Dear Marta,

Take a Hamiltonian whose interaction is switched on slowly and then switched off again. The state at the middle of the process, suitably normalised, becomes an eigenstate of the interacting system, and the amplitude for returning to the starting state contains the energy shift. Below I prove both statements and then apply them to H⁻ and Li⁺.

1. PREMISES AND CONVENTIONS

Let H(t) = H₀ + g e^(−η|t|) V, with g real and η > 0. H₀ is self-adjoint, and V is symmetric and bounded relative to H₀: ‖Vψ‖ ≤ a‖H₀ψ‖ + b‖ψ‖ on the domain of H₀. The normalised state |0⟩ obeys H₀|0⟩ = E₀|0⟩. Its level E₀ is nondegenerate and separated by a gap from the rest of the spectrum.

In the interaction picture V_I(t) = e^(iH₀t/ħ) V e^(−iH₀t/ħ), and

iħ ∂U(t,t₀)/∂t = g e^(−η|t|) V_I(t) U(t,t₀), U(t₀,t₀) = 1.

I write S = U(∞,−∞) and ∂ for d/dg. Every relation below is read as a power series in g, coefficient by coefficient, and the limit η → 0 (from above) is taken at fixed order.

The claims are:

(A) Φ = U(0,−∞)|0⟩ / ⟨0|U(0,−∞)|0⟩ tends to an eigenstate of H₀ + gV (Gell-Mann and Low).

(B) Its level shift is ΔE = lim (iħηg/2) ∂ ln⟨0|S|0⟩ (Sucher).

2. FROM TIME TO COUPLING STRENGTH

For t ≤ 0 define χ(t) = e^(−i(H₀−E₀)t/ħ) U(t,−∞)|0⟩. Differentiation gives

iħ ∂χ/∂t = (H₀ − E₀ + g e^(ηt) V) χ, χ → |0⟩ for t → −∞.

Insert χ = Σ gⁿ χₙ. Then χ₀ = |0⟩, and for n ≥ 1

iħ ∂χₙ/∂t = (H₀ − E₀) χₙ + e^(ηt) V χₙ₋₁, χₙ → 0 for t → −∞.

The solution is χₙ(t) = e^(nηt) Ψₙ with Ψ₀ = |0⟩ and

(E₀ − H₀ + inħη) Ψₙ = V Ψₙ₋₁.

The operator on the left has an inverse because H₀ has a real spectrum. The inverse maps into the domain of H₀, so V can act again. The solution is also unique: the difference of two solutions obeys the equation without the V term, so its norm is constant in time, and that norm vanishes at t → −∞.

At t = 0 we have Ψ = Σ gⁿ Ψₙ = U(0,−∞)|0⟩. Multiply the equation for Ψₙ by gⁿ and sum. Since g∂ multiplies gⁿ by n,

iħη g∂Ψ = K Ψ, K = H₀ − E₀ + gV. (1)

3. THE EIGENSTATE

Let N = ⟨0|Ψ⟩. This series starts with 1, so Φ = Ψ/N and ln N are well defined. Put Ψ = NΦ into (1) and divide by N:

iħη g∂Φ = (K − W) Φ, W = iħη g∂ ln N. (2)

Project (2) on ⟨0|. Because ⟨0|Φ⟩ = 1, the left side vanishes, and ⟨0|(H₀ − E₀) = 0. Therefore W = ⟨0|gV|Φ⟩.

Next we need the limit of Φ. With wₖ = ⟨0|V|Φₖ₋₁⟩, order gⁿ of (2) reads

(E₀ − H₀ + inħη) Φₙ = V Φₙ₋₁ − Σ(k=1…n) wₖ Φₙ₋ₖ.

For n ≥ 1, Φₙ is orthogonal to |0⟩. Apply Q = 1 − |0⟩⟨0|, which removes the term k = n:

Φₙ = Rₙ [V Φₙ₋₁ − Σ(k=1…n−1) wₖ Φₙ₋ₖ], Rₙ = Q (E₀ − H₀ + inħη)⁻¹ Q.

On the states kept by Q, |E − E₀| is at least the gap. Hence Rₙ and H₀Rₙ converge in operator norm as η → 0, and so does VRₙ by relative boundedness. By induction Φₙ, H₀Φₙ and VΦₙ all have limits.

The left side of (2) has the coefficients inħηΦₙ, which now tend to zero. What remains is

(H₀ + gV) Φ = (E₀ + ΔE) Φ, ΔE = lim W = ⟨0|gV|Φ⟩. (3)

This proves (A). The division by N matters: its first-order coefficient is ⟨0|V|0⟩/(iħη), which diverges whenever ⟨0|V|0⟩ ≠ 0.

4. THE LEVEL SHIFT FROM S

Write Ψ⁺ for the state Ψ above, and let Ψ⁻ = U(0,∞)|0⟩. For t ≥ 0 the coupling is g e^(−ηt), so section 2 applies with η replaced by −η and the condition placed at t → +∞:

−iħη g∂Ψ⁻ = K Ψ⁻. (4)

Since U(∞,0) = U(0,∞)†, we have ⟨0|S|0⟩ = ⟨0|U(∞,0) U(0,−∞)|0⟩ = ⟨Ψ⁻|Ψ⁺⟩. Equation (1) gives g∂|Ψ⁺⟩ = −(i/ħη) K|Ψ⁺⟩. The adjoint of (4) gives g∂⟨Ψ⁻| = −(i/ħη) ⟨Ψ⁻|K. The two contributions add:

g∂⟨0|S|0⟩ = −(2i/ħη) ⟨Ψ⁻|K|Ψ⁺⟩.

Multiply by iħη/2 and divide by ⟨0|S|0⟩. The normalisation factors of Ψ⁺ and Ψ⁻ cancel:

(iħηg/2) ∂ ln⟨0|S|0⟩ = ⟨Φ⁻|K|Φ⁺⟩ / ⟨Φ⁻|Φ⁺⟩. (5)

The recursion for Φ⁻ differs from that for Φ⁺ by the sign of η, so both have the same limit Φ. By (3), KΦ = ΔE Φ, and the right side of (5) tends to ΔE. This proves (B). The factor 1/2 arises because switching on and switching off contribute equally.

5. SECOND ORDER

Let ⟨0|S|0⟩ = 1 + S₁ + S₂ + …, where Sₙ includes its factor gⁿ. Then ln⟨0|S|0⟩ = S₁ + S₂ − S₁²/2 + …, and g∂ multiplies each term by its order:

ΔE = lim (iħη/2) [S₁ + 2S₂ − S₁²] + terms of order g³. (6)

Write Vₖ₀ = ⟨k|V|0⟩ and ħωₖ = Eₖ − E₀; sums over k include integrals over any continuum. The first Dyson term is

S₁ = −(i/ħ) g V₀₀ ∫ e^(−η|t|) dt = −2ig V₀₀/(ħη).

The second contains times t₁ > t₂:

S₂ = −(g²/ħ²) Σₖ |Vₖ₀|² Jₖ,
Jₖ = ∫∫ e^(−η(|t₁|+|t₂|)) e^(−iωₖ(t₁−t₂)) dt₁ dt₂.

Set τ = t₁ − t₂ and integrate over t₂ first. The stretch −τ < t₂ < 0 gives τe^(−ητ), and the two outer stretches together give e^(−ητ)/η. Hence

Jₖ = ∫₀^∞ e^(−iωₖτ) e^(−ητ) (τ + 1/η) dτ = 1/(η+iωₖ)² + 1/[η(η+iωₖ)].

For k = 0 this is 2/η². That part of 2S₂ equals −4g²V₀₀²/(ħη)² = S₁², so it cancels against −S₁² in (6). For k ≠ 0 the contribution to (6) is

−(ig²/ħ) |Vₖ₀|² (2η+iωₖ)/(η+iωₖ)². (7)

Its modulus is at most 2g²|Vₖ₀|²/(ħ|ωₖ|). The gap and the finite sum Σ|Vₖ₀|² = ‖V|0⟩‖² therefore allow the limit inside the sum:

ΔE = g V₀₀ − g² Σ(k≠0) |Vₖ₀|²/(Eₖ − E₀) + terms of order g³. (8)

6. H⁻ AND Li⁺

Take two nonrelativistic electrons and an infinitely heavy nucleus of charge Z. With lengths in a₀/Z, the Hamiltonian is Z²Eₕ (h₀ + gV), where Eₕ is the hartree and

h₀ = −½∇₁² − ½∇₂² − 1/ρ₁ − 1/ρ₂, V = 1/r, r = |ρ₁ − ρ₂| (vector difference), g = 1/Z.

The starting state is φ = e^(−ρ₁−ρ₂)/π times the spin singlet, with energy −1. The next level of h₀ lies at −5/8, so there is a gap. Kato's theorem for Coulomb potentials supplies the relative boundedness of V.

For averages over φ² use s = ρ₁ + ρ₂ and q = ρ₁ − ρ₂ (distances from the nucleus). After integration over orientations the volume element is 8π²ρ₁ρ₂r dρ₁ dρ₂ dr, with ρ₁ρ₂ = (s²−q²)/4 and dρ₁dρ₂ = ds dq/2. For F even in q,

⟨F⟩ = 2 ∫₀^∞ ds e^(−2s) ∫₀^s dr ∫₀^r dq r(s²−q²) F.

This gives V₀₀ = ⟨1/r⟩ = 5/8, r̄ = ⟨r⟩ = 2.1875 and σ² = ⟨r²⟩ − r̄² = 1.2148.

As a model, restrict h₀ and V to two states: |0⟩ and |1⟩ = (r − r̄)|0⟩/σ. They are orthonormal, and ⟨1|h₀|0⟩ = −⟨1|0⟩ = 0. For a real function f, the equation for φ gives

(h₀+1)(fφ) = −(1/2φ) Σᵢ ∇ᵢ·(φ²∇ᵢf).

Multiply by fφ and integrate by parts: the result is ½⟨Σᵢ|∇ᵢf|²⟩. For f = r − r̄ both gradients have length 1, so the integral equals 1. The excitation energy and coupling are thus

D = 1/σ² = 0.8232, v = ⟨1|V|0⟩ = (1 − 5r̄/8)/σ = −0.3331.

By (8) the coefficient of g² is ε₂ = −v²/D = −(1 − 5r̄/8)² = −0.13483.

To watch the limit, choose two assumed switching rates δ = ħη/(Z²Eₕ). Expression (7), divided by g²Z²Eₕ, gives:

δ = 0.1: real part −0.13673, imaginary part −4.70 × 10⁻⁴
δ = 0.01: real part −0.13485, imaginary part −4.83 × 10⁻⁷
δ → 0: real part −0.13483, imaginary part 0

The plot below shows both parts of this expression against δ, with D = 0.8232 and v = −0.3331 held fixed. For δ well below D the real part settles on ε₂ and the imaginary part vanishes. As δ grows, the real part first dips below ε₂, crosses it again at δ = D and then tends to zero, while the imaginary part becomes comparable to the real part.

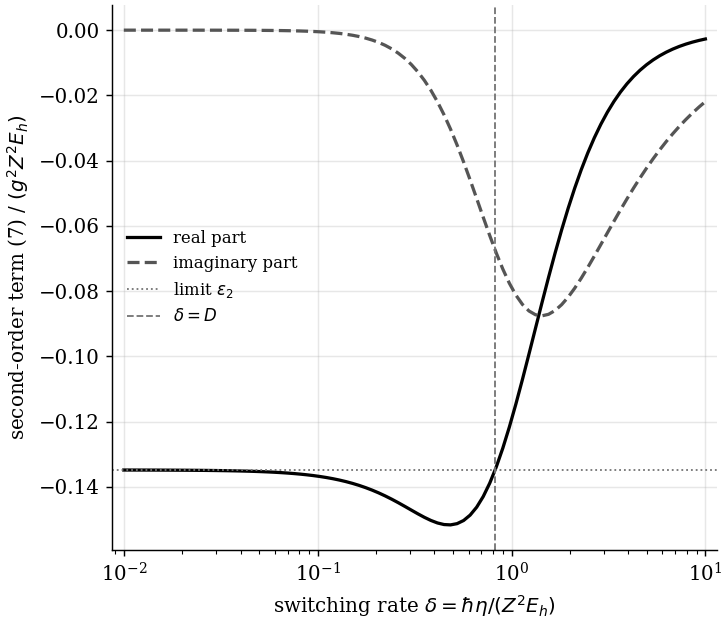

For H⁻ (g = 1) at the second rate, S₁ = −125 i and S₂ = −7812.50 + 13.5 i. In 2S₂ − S₁² the large real parts cancel, and the imaginary part yields the second-order shift.

Through second order the energy is E = Eₕ(−Z² + 5Z/8 + ε₂). Removing one electron to rest at infinity leaves a one-electron ion with energy −Z²Eₕ/2. The model gives:

H⁻: E = −0.5098 Eₕ, threshold −1/2 Eₕ, removal energy 0.267 eV
Li⁺: E = −7.2598 Eₕ, threshold −9/2 Eₕ, removal energy 75.1 eV

At first order H⁻ lies at −0.375 Eₕ, above its threshold. The second-order term brings it below.

This conclusion survives when all states of h₀ are kept. For χ orthogonal to |0⟩, with components χₖ and excitation energies Dₖ, completing the square gives

⟨χ|h₀+1|χ⟩ + 2Re⟨χ|V|0⟩ = −Σ|Vₖ₀|²/Dₖ + Σ Dₖ|χₖ + Vₖ₀/Dₖ|².

The last sum is nonnegative. For χ = −(v/D)|1⟩ the left side equals −v²/D, so the full second-order coefficient is no higher than the model's ε₂. The two removal energies above are therefore lower bounds to the full second-order values.

Yours,
Jonas